\section*{Problem}

An X-ray beam of photon energy $E=10$ keV strikes a W(110) surface in vacuum at grazing incidence. The surface is modelled as a flat, sharp boundary of a homogeneous, non-magnetic half-space with refractive index $n=1-\delta+i\beta$. The assumed model parameters are $\delta=3 \times 10^{-5}$ and $\beta=2 \times 10^{-6}$. The wave is plane, has time factor $e^{-i\omega t}$, and its electric field is parallel to the surface. The glancing angle, measured from the surface, is $\alpha_c=\sqrt{2\delta}$. Intensity means $|\mathcal{E}|^2$ relative to the incident wave, where $\mathcal{E}$ is the electric field amplitude.

\begin{enumerate}
\item[(a)] Derive the surface intensity to leading order for small $\delta$ and $\beta$ at fixed $\beta/\delta$, and evaluate it.
\item[(b)] Find the depth $\Lambda$ over which the intensity inside falls by a factor $e$.
\item[(c)] Find the depth $z_1$ at which the intensity inside equals that of the incident wave.
\end{enumerate}

\section*{Solution}

\textbf{(a)} Let $z$ point into the half-space and let $k=E/(\hbar c)$. The wavevector component along the surface, $k\cos\alpha$, is conserved, so the normal components outside and inside are
\begin{equation}
k_z=k\sin\alpha,\qquad k_z'=k\sqrt{n^2-\cos^2\alpha},
\end{equation}
with $\operatorname{Im}k_z'>0$ for decay into the material. Let $r$ and $t$ be the reflected and transmitted amplitudes. Continuity of $\mathcal{E}$ and $\partial\mathcal{E}/\partial z$ at $z=0$ gives
\begin{equation}
1+r=t,\qquad k_z(1-r)=k_z't
\quad\Rightarrow\quad t=\frac{2k_z}{k_z+k_z'} .
\end{equation}
For $\alpha^2$ of the order of $\delta$, the leading terms are
\begin{equation}
k_z=k\alpha,\qquad k_z'=k\sqrt{\alpha^2-2\delta+2i\beta}.
\end{equation}
At $\alpha=\alpha_c$ the real terms under the root cancel:
\begin{equation}
k_z'=k\sqrt{2i\beta}=(1+i)\,k\sqrt{\beta}.
\end{equation}
With $s=\sqrt{\beta/(2\delta)}$ this gives
\begin{equation}
t=\frac{2}{1+(1+i)s},\qquad
|t|^2=\frac{4}{(1+s)^2+s^2}=\frac{4}{1+2s+2s^2}.
\end{equation}
Since $\mathcal{E}$ is continuous, $|t|^2$ is the intensity on both sides of the boundary. For $s\to0$ it tends to 4.

The numbers for the model are
\begin{equation}
\alpha_c=7.75\ \text{mrad},\qquad s=0.183,\qquad |t|^2=2.79.
\end{equation}
Absorption thus lowers the surface intensity by 30.2\,\% from its zero-absorption limit.

\textbf{(b)} Inside, the field varies with depth as $e^{ik_z'z}$, and $\operatorname{Im}k_z'=k\sqrt{\beta}$. Hence
\begin{equation}
|\mathcal{E}(z)|^2=|t|^2e^{-z/\Lambda},\qquad
\Lambda=\frac{1}{2k\sqrt{\beta}} .
\end{equation}
With $k=50.7\ \text{nm}^{-1}$,
\begin{equation}
\Lambda=6.98\ \text{nm}.
\end{equation}

\textbf{(c)} Setting $|t|^2e^{-z_1/\Lambda}=1$ gives
\begin{equation}
z_1=\Lambda\ln|t|^2=(6.98\ \text{nm})\ln(2.79)=7.17\ \text{nm}.
\end{equation}

\textbf{Check.} Inserting $\alpha_c$, $\delta$ and $\beta$ into the Fresnel amplitude without the small-angle expansion gives $|t|^2=2.79$, which agrees with (a) to within one part in $10^4$. All numerical results belong to the model with the assumed $\delta$ and $\beta$.

The plot below shows the intensity on both sides of the surface at $\alpha=\alpha_c$, for $E=10$ keV and the same $\delta$ and $\beta$; in the vacuum, $z<0$, it is $|e^{ik_zz}+re^{-ik_zz}|^2$ with $r=t-1$. The standing wave outside joins the exponential decay inside at the surface value $|t|^2$, and the decay reaches the incident intensity at $z_1$.

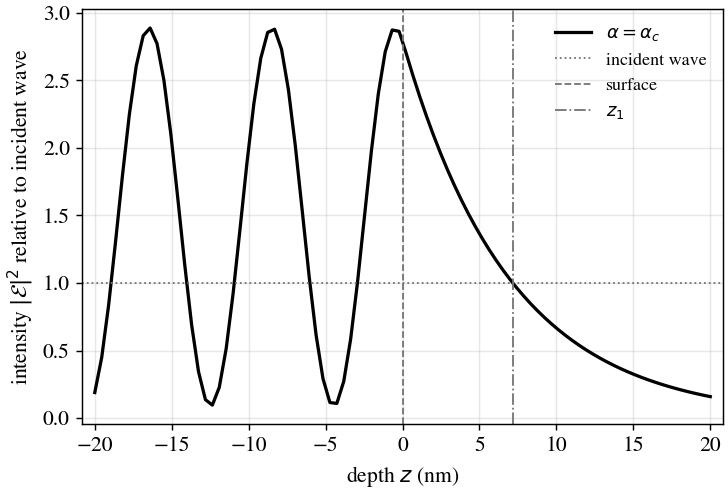

